# Does the surface really come back? Hess closure for TiCl₄ and water

I want to test one assumption behind the calorimetric closure

$$Q_A+Q_B=-G\,\Delta H ,$$

namely that the cycle restores its starting surface. Here $A$ is the TiCl₄ half-cycle and $B$ the water half-cycle, each including its purge. $Q$ is heat released per area, positive when released. $G$ is moles of TiO₂ added per area per cycle, and $\Delta H$ is the molar enthalpy of

$$\mathrm{TiCl_4(g)+2\,H_2O(g)\rightarrow TiO_2(film)+4\,HCl(g)} .$$

## Premises I keep

- Pressure is constant, and the gases are ideal. They enter and leave at the growth temperature, 150 °C, and the slab has this temperature at the start and end of each half-cycle.
- Energy crosses the boundary as heat and as the enthalpy of the gases. Unreacted gas therefore contributes nothing.
- All chlorine brought in by $A$ has left as HCl by the end of $B$. Water enters or leaves in $B$ alone.
- At the end of a cycle, the surface is described by one variable: $N$, the moles of bound water per area. One bound water means two hydroxyls formed from an oxide bridge.

## Where the assumption enters

With $n$ moles of oxide per area, I write the areal enthalpy of the slab at the end of a cycle as

$$H(n,N)=H_*+n\,h_{\rm ox}+N\,h_{\rm H_2O}+E(N).$$

$H_*$ is constant, the other $h$ are molar enthalpies of oxide and water vapour, and $E(N)$ is the enthalpy of binding the water from the gas.

Now I let one cycle change $N$ by $w$. The atom balance becomes

$$G\,\mathrm{TiCl_4}+(2G+w)\,\mathrm{H_2O}\rightarrow G\,\mathrm{TiO_2}+w\,\mathrm{H_2O(bound)}+4G\,\mathrm{HCl}.$$

Suppose $A$ releases $k$ HCl per Ti and leaves a slab of enthalpy $H_m$. Writing $H_0$ and $H_1$ for the slab before and after the cycle,

$$Q_A=-\left[H_m-H_0+kG\,h_{\rm HCl}-G\,h_{\rm TiCl_4}\right],$$

$$Q_B=-\left[H_1-H_m+(4-k)G\,h_{\rm HCl}-(2G+w)h_{\rm H_2O}\right].$$

On adding, $H_m$ and $k$ cancel. That step needs no restored surface: at fixed $G$, $N$ and $w$, the sum is independent of how HCl release is split.

Restoration enters in the next step, through $H_1-H_0$:

$$H_1-H_0=G\,h_{\rm ox}+w\,h_{\rm H_2O}+E(N+w)-E(N).$$

The water vapour terms in $w$ cancel, which leaves

$$Q_A+Q_B=-G\,\Delta H-\left[E(N+w)-E(N)\right].$$

Setting $w=0$ recovers the closure.

## The first correction

Let $h(N)=dE/dN$ be the differential molar enthalpy of water uptake, negative when uptake releases heat. Expanding for small $w$,

$$Q_A+Q_B=-G\,\Delta H-h(N)\,w-\tfrac12 h'(N)\,w^2+\dots$$

The first correction is $-h(N)w$. Relative to the closure heat it is

$$\frac{-hw}{-G\,\Delta H}=\frac{h}{\Delta H}\,\frac{w}{G}.$$

So the drift per deposited Ti is weighted by the ratio of two enthalpies. If I ignored the drift and divided the total heat by $-G$, I would infer $\Delta H+hw/G$ to first order.

## Size in a model of this process

I assume these values for the model:

| Quantity | Assumed value |
|---|---|
| Ti added per cycle, $GN_{\rm A}$ | 1.5 nm⁻² |
| $\Delta H$ | −70 kJ/mol |
| Initial bound water, $N_0N_{\rm A}$ | 2.5 nm⁻² |
| Drift in the first cycle, $wN_{\rm A}$ | −0.05 nm⁻² |
| $h(N_0)$ | −90 kJ/mol |

$N_{\rm A}$ is the Avogadro constant. For the coverage dependence I take $h(N)=h(N_0)+c(N-N_0)/N_0$, with an assumed $c=$ 30 kJ/mol.

The closure heat is 174 mJ/m². The first correction is −7.47 mJ/m², or −4.29 % of it. The sign makes sense: the surface ends with less bound water, so less heat of uptake is released. To first order, the inferred reaction enthalpy would be −67 kJ/mol.

The second-order term, $-cw^2/(2N_0)$, is −0.0249 mJ/m², less than one hundredth of the first correction in magnitude. To keep the first correction at 1 % of the closure heat, I would need $|w|N_{\rm A}=$ 0.0117 nm⁻².

## Does averaging help?

If $G$ is the same in each of $m$ cycles, the surface terms telescope:

$$\frac1m\sum_{j=1}^{m}(Q_A+Q_B)_j=-G\,\Delta H-\frac{E(N_m)-E(N_0)}{m}.$$

For bounded $E$, the error in the mean vanishes at least as fast as $1/m$. I now assume that the drift shrinks by a factor $r=$ 0.8 per cycle, so

$$N_m-N_0=w\,\frac{1-r^m}{1-r}.$$

Over 20 cycles the mean correction is −1.88 mJ/m², or −1.08 % of the closure heat. In this model, averaging reduces the error of the first cycle, and what remains is set by the two end surfaces and the number of cycles.

The telescoped sum is plotted here as the mean correction relative to the closure heat, against $m$ and for three values of $r$, with the first-cycle drift $wN_{\rm A}$ held at −0.05 nm⁻² and the other model values unchanged. All three curves start from the same first-cycle error and approach zero, but the closer $r$ is to 1, the more cycles are needed to bring the error down to 1 % in magnitude.

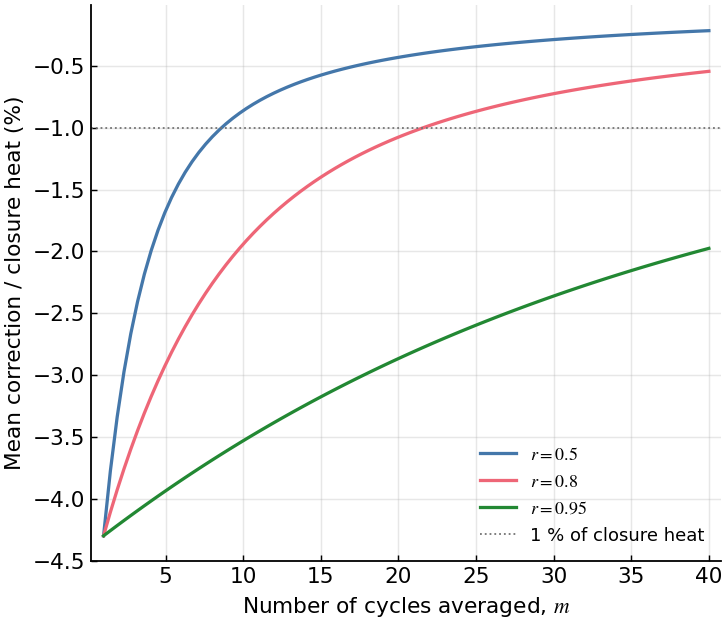

